# Phase-sensitive gain of a degenerate parametric amplifier

**Model and conventions.** One vibration mode has displacement $x$, effective mass $m$, mean stiffness $k=m\omega_0^2$ and quality factor $Q\gg1$. The pump modulates the stiffness at $2\omega_0$, and a force of amplitude $F$ acts at $\omega_0$:

$$\ddot x+\frac{\omega_0}{Q}\dot x+\omega_0^2\,[1+h\sin 2\theta]\,x=f\cos(\theta+\varphi),\qquad \theta=\omega_0t,\quad f=\frac Fm .$$

Here $0\le h\ll1$. Pump and force are phase-locked, and the equation is linear in $x$. The gain $G$ is the steady amplitude at $\omega_0$ with the pump on, divided by that at $h=0$, for the same $F$, $k$ and $Q$.

## Problem 1. Slow equations

Write $x=a\cos\theta+b\sin\theta$ and find the averaged equations for $a(t)$ and $b(t)$.

**Solution.** Two functions replace one, so a condition may be imposed: $\dot a\cos\theta+\dot b\sin\theta=0$. Then

$$\dot x=\omega_0(-a\sin\theta+b\cos\theta),\qquad \ddot x+\omega_0^2x=\omega_0(-\dot a\sin\theta+\dot b\cos\theta).$$

Let $S$ collect all terms other than $\ddot x+\omega_0^2x$, moved to the right-hand side:

$$S=f\cos(\theta+\varphi)-\frac{\omega_0}{Q}\dot x-\omega_0^2h\sin2\theta\;x .$$

Solving the two linear equations for the derivatives gives

$$\dot a=-\frac{S\sin\theta}{\omega_0},\qquad \dot b=\frac{S\cos\theta}{\omega_0}.$$

Since $1/Q$ and $h$ are small and the force is resonant and weak, take $a$ and $b$ as constant over one period and average over $\theta$. The averages needed are

- force: $\langle\cos(\theta+\varphi)\sin\theta\rangle=-\tfrac12\sin\varphi$ and $\langle\cos(\theta+\varphi)\cos\theta\rangle=\tfrac12\cos\varphi$;
- damping: $\langle\sin^2\theta\rangle=\langle\cos^2\theta\rangle=\tfrac12$ and $\langle\sin\theta\cos\theta\rangle=0$;
- pump: $\langle\sin2\theta\,\sin\theta\cos\theta\rangle=\tfrac14$ and $\langle\sin2\theta\,\sin^2\theta\rangle=\langle\sin2\theta\,\cos^2\theta\rangle=0$.

Hence

$$\dot a=-\frac{\omega_0}{2Q}\Big(1-\frac{hQ}{2}\Big)a+\frac{f\sin\varphi}{2\omega_0},\qquad
\dot b=-\frac{\omega_0}{2Q}\Big(1+\frac{hQ}{2}\Big)b+\frac{f\cos\varphi}{2\omega_0}.$$

The quadratures decouple. The pump reduces the damping of $a$ and raises that of $b$.

## Problem 2. Threshold

Set $f=0$. At which $h$ does the rest state lose stability?

**Solution.** The free solutions are

$$a\propto e^{-\omega_0(1-hQ/2)t/2Q},\qquad b\propto e^{-\omega_0(1+hQ/2)t/2Q}.$$

The second decays for every $h\ge0$. The first grows once $hQ/2>1$. Therefore

$$h_t=\frac2Q,\qquad r\equiv\frac h{h_t}=\frac{hQ}{2}.$$

For $r<1$ both quadratures decay, and a steady forced response exists.

## Problem 3. The gain

Find $G(r,\varphi)$ for $0\le r<1$.

**Solution.** Set $\dot a=\dot b=0$ and use $f/\omega_0^2=F/k$:

$$a=\frac{QF}{k}\,\frac{\sin\varphi}{1-r},\qquad b=\frac{QF}{k}\,\frac{\cos\varphi}{1+r}.$$

The amplitude is $\sqrt{a^2+b^2}$. At $r=0$ it equals $QF/k$ for every $\varphi$. Division gives

$$\boxed{G=\sqrt{\frac{\cos^2\varphi}{(1+r)^2}+\frac{\sin^2\varphi}{(1-r)^2}}}$$

At $\varphi=0$ the force drives $b$ alone, the deamplified quadrature. The angle $\varphi$ is thus the force phase measured from the phase that drives this quadrature.

## Problem 4. Extremes, unity gain and response time

For $0<r<1$, find the largest and smallest gain, the phase of unity gain, and the response time of the amplified quadrature.

**Solution.** Put $s=\sin^2\varphi$. Then

$$G^2=\frac{1-s}{(1+r)^2}+\frac{s}{(1-r)^2}$$

is linear and increasing in $s$, so

$$G_{\min}=\frac1{1+r}\ \ (\varphi=0),\qquad G_{\max}=\frac1{1-r}\ \ (\varphi=\pi/2).$$

For $G=1$, multiply by $(1-r^2)^2$:

$$(1-r)^2+4rs=(1-r)^2(1+r)^2\quad\Rightarrow\quad \sin^2\varphi_1=\frac{(1-r)^2(2+r)}{4}.$$

Forces with $\sin^2\varphi<\sin^2\varphi_1$ are deamplified; those with larger $\sin^2\varphi$ are amplified.

The plot below shows $G$ on a logarithmic scale against the force phase, for fixed pump depths $r=$ 0.25, 0.5 and 0.75. As $r$ grows, the peak at $\varphi=\pi/2$ rises and the minima at $\varphi=0$ and $\pi$ deepen. The crossings of $G=1$ move toward these minima, so the range of deamplified phases narrows.

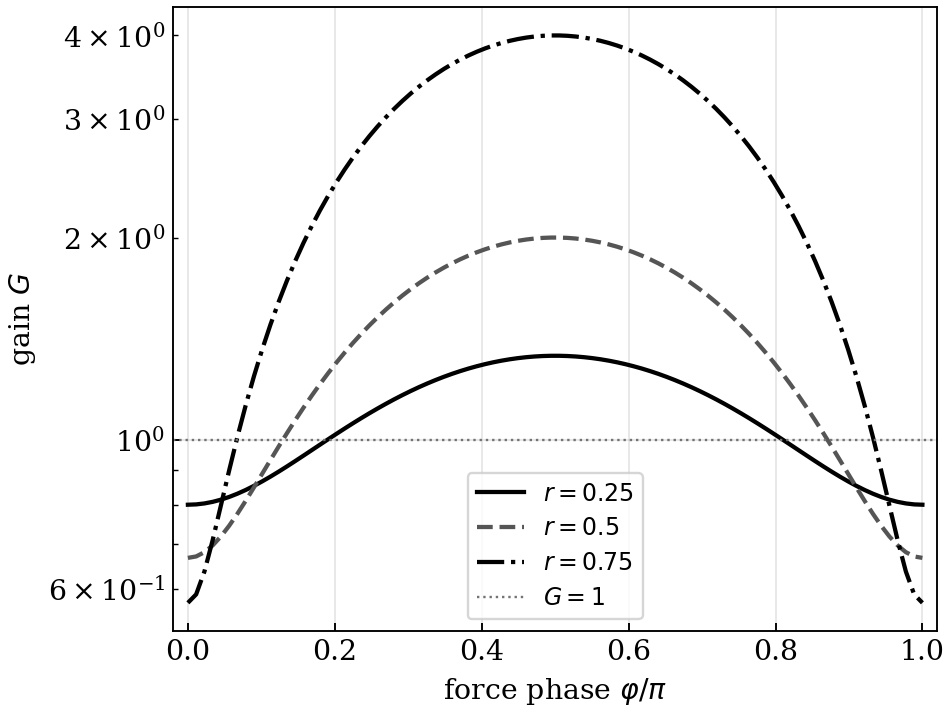

By Problem 2, the amplitude $a$ relaxes with the time constant

$$\tau_a=\frac{2Q}{\omega_0(1-r)}=\frac{2Q}{\omega_0}\,G_{\max}.$$

At fixed $Q$ and $\omega_0$, the response time grows in proportion to the peak gain.

## Problem 5. A gate voltage as pump

A suspended carbon nanotube faces a gate. Its voltage relative to the tube is $V_g=V_0-V_p\sin2\theta$, with $V_0,V_p>0$. The signal force does not depend on $V_g$. Find $h$ and the threshold pump voltage.

**Solution.** Model the tube as a conducting cylinder of radius $R_t$ and length $L$ that moves parallel to a plane gate. Let $z$ be the distance from its axis to the plane. Without end effects,

$$C(z)=\frac{2\pi\varepsilon_0L}{u},\qquad u=\operatorname{arcosh}\frac z{R_t}.$$

With $w=\sqrt{z^2-R_t^2}$ one has $du/dz=1/w$ and $dw/dz=z/w$, so

$$C'=-\frac{2\pi\varepsilon_0L}{u^2w},\qquad C''=2\pi\varepsilon_0L\left(\frac{2}{u^3w^2}+\frac{z}{u^2w^3}\right)>0 .$$

Let $x=z-d$ be the displacement from the working distance $d$. The electrostatic force along $x$ is $\tfrac12V_g^2\,dC/dz$. To first order in $x$ it is $\tfrac12V_g^2(C'+C''x)$, with the derivatives taken at $d$. Let the elastic force also be linear in $x$, with stiffness $k_m$. The total stiffness is $k_m-\tfrac12C''V_g^2$, where

$$V_g^2=V_0^2+\tfrac12V_p^2-2V_0V_p\sin2\theta-\tfrac12V_p^2\cos4\theta .$$

Sort the terms:

- The constant part gives $k=k_m-\tfrac12C''\big(V_0^2+\tfrac12V_p^2\big)$.
- The $\sin2\theta$ part adds $+C''V_0V_p\sin2\theta$, which is the pump of the model.
- The $\cos4\theta$ part drops out of the averages of Problem 1, because $\cos4\theta$ is orthogonal to $1$, $\cos2\theta$ and $\sin2\theta$.
- The force terms without $x$ repeat with period $\pi/\omega_0$, as the stiffness does. Below threshold their steady response has the same period. It contains even multiples of $\omega_0$ and adds nothing at $\omega_0$.

Therefore

$$h=\frac{C''V_0V_p}{k},\qquad r=\frac{QC''V_0V_p}{2k},\qquad V_{p,t}=\frac{2k}{QC''V_0},$$

where the threshold holds for the stated $k$ and $V_0$.

## Problem 6. Gain of the nanotube amplifier

Take a model tube with these assumed parameters: $L=$ 1000 nm, $R_t=$ 1 nm, $d=$ 200 nm, $k=$ 5 × 10⁻⁴ N/m, $\omega_0/2\pi=$ 50 MHz and $Q=$ 1000. The gate carries $V_0=$ 1 V and $V_p=$ 0.015 V. The signal force has amplitude $F=$ 1 × 10⁻¹⁶ N. Find the gain and the amplitude at $\omega_0$, and test the neglect of the third harmonic.

**Solution.** The capacitance formula gives $C''=$ 5.17 × 10⁻⁵ F/m². Then

- pump modulation: $h=$ 0.00155;
- threshold pump voltage: $V_{p,t}=$ 0.0194 V;
- pump depth: $r=$ 0.775, below threshold.

Without the pump the amplitude is $QF/k=$ 0.200 nm. With it:

| $\varphi$ | $G$ | amplitude (nm) |
|---|---|---|
| $0$ | 0.563 | 0.113 |
| $\pi/4$ | 3.17 | 0.634 |
| $\pi/2$ | 4.45 | 0.890 |

Unity gain lies at $\varphi_1=$ 10.8°. The amplified quadrature responds with $\tau_a=$ 2.83 × 10⁻⁵ s.

**Third harmonic.** Add $c\cos3\theta+e\sin3\theta$ to $x$ in the model equation, with constant coefficients. Divide by $\omega_0^2$ and match the terms in $\cos\theta$, $\sin\theta$, $\cos3\theta$ and $\sin3\theta$:

$$\begin{aligned}
\Big(\tfrac1Q+\tfrac h2\Big)b+\tfrac h2e&=\tfrac Fk\cos\varphi, &
\Big(-\tfrac1Q+\tfrac h2\Big)a-\tfrac h2c&=-\tfrac Fk\sin\varphi,\\
-8c+\tfrac3Qe-\tfrac h2b&=0, &
-8e-\tfrac3Qc+\tfrac h2a&=0 .
\end{aligned}$$

Setting $c=e=0$ in the first two equations returns the result of Problem 3. Solving all four at $\varphi=\pi/4$ changes $\sqrt{a^2+b^2}$ by a relative 4 × 10⁻⁵.

For this model tube, turning the force phase from $0$ to $\pi/2$ at fixed pump raises the amplitude by the factor $(1+r)/(1-r)=$ 7.90.